Appendix. Quantisation phase noise of a dithered fractional-N divider

Problem

A phase-locked loop with reference frequency f_ref = 50 MHz divides its output by N + y[k] in reference cycle k. Here N = 48, and the integers y[k] have mean α = p/M, with p = 37 and M = 100 coprime. They come from a first-order delta-sigma modulator with unit step,

u[k] = α − ε[k−1],  y[k] = round(u[k] + d[k]),  ε[k] = y[k] − u[k],

started from ε[0] = 0. The dither samples d[k] are independent and uniform on (−1/2, 1/2). Model the loop as linear and otherwise noiseless, with assumed closed-loop phase response H(f) = 1/(1 + if/f_c) and assumed bandwidth f_c = 100 kHz.

Find (a) the output-referred phase noise of the quantiser error before loop filtering, (b) the level with the dither included, and (c) the filtered noise at 1 MHz offset and the rms jitter.

Solution

Define L(f) as the two-sided, time-averaged spectral density of phase, half the one-sided density, at offsets 0 < f ≤ f_ref/2. Levels in dBc/Hz mean 10 log₁₀[L/(1 rad²/Hz)].

(a) The quantiser error is e = y − u − d. Because the dither spans one step uniformly, e[k] is uniform on (−1/2, 1/2) whatever the earlier samples were. It is therefore white, with variance 1/12 and two-sided density 1/(12 f_ref).

The modulator equations give y[k] − α = ε[k] − ε[k−1], with ε = e + d. With z⁻¹ a delay of one cycle, this is the case m = 1 of order-m shaping,

y − α = (1 − z⁻¹)ᵐ ε.

For an ideal oscillator at f_out = (N + α)f_ref = 2418.5 MHz, each extra count delays the divider edge by 1/f_out, or 2π rad of output phase. The delays accumulate, and summation is division by 1 − z⁻¹, so the output-referred phase is

φ = 2π(y − α)/(1 − z⁻¹) = 2π(1 − z⁻¹)ᵐ⁻¹ ε.

At z = exp(2πif/f_ref), |1 − z⁻¹| = 2 sin(πf/f_ref). A white error e of variance 1/12 thus gives

L_q(f) = [(2π)²/(12 f_ref)] [2 sin(πf/f_ref)]²ᵐ⁻².  (1)

For m = 1 the accumulation cancels the shaping, and the spectrum is flat:

L_q = π²/(3 f_ref) = 6.58 × 10⁻⁸ rad²/Hz, or -71.8 dBc/Hz.

(b) The divider receives the whole error ε. Let r be the fractional part of u[k]. Then ε[k] equals 1 − r with probability r, and −r otherwise. Its mean given the past is zero, so successive samples are uncorrelated, and its variance is r(1 − r).

Since u[k] differs from kα by an integer, r takes each value j/M, j = 0, …, M − 1, once in M cycles. The time-averaged variance is

σ² = (1/M) Σⱼ (j/M)(1 − j/M) = (1 − 1/M²)/6 = 0.16665.

Replacing 1/12 by σ² in (1), with m = 1,

L_tot = (2π)²σ²/f_ref = 1.32 × 10⁻⁷ rad²/Hz, or -68.8 dBc/Hz.

The dither that whitens the error raises the level 3.0 dB above L_q.

(c) The model loop passes L_out(f) = L_tot/[1 + (f/f_c)²], which is -88.9 dBc/Hz at 1 MHz. Integrating over 0 < f ≤ f_ref/2 and doubling for negative frequencies gives the phase variance

σ_φ² = 2 L_tot f_c arctan[f_ref/(2f_c)] = 0.0412 rad².

Hence σ_φ = 0.203 rad, and the model's rms jitter is

σ_t = σ_φ/(2π f_out) = 13.4 ps.

The filtered noise L_out follows the flat level L_tot, 3.0 dB above L_q, at small offsets and falls as 1/f² well beyond f_c, so most of the jitter comes from offsets up to a few times f_c. The three spectra are plotted against offset up to f_ref/2 for the first-order modulator, with f_ref = 50 MHz, M = 100 and the assumed f_c = 100 kHz.

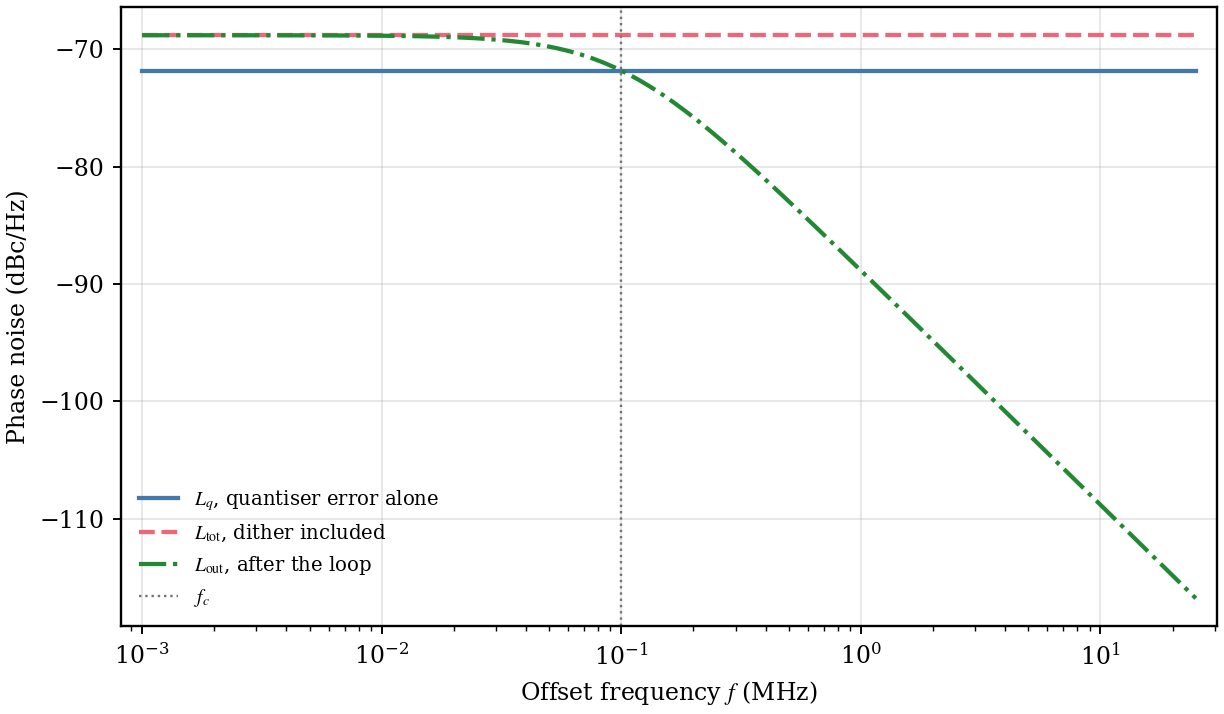

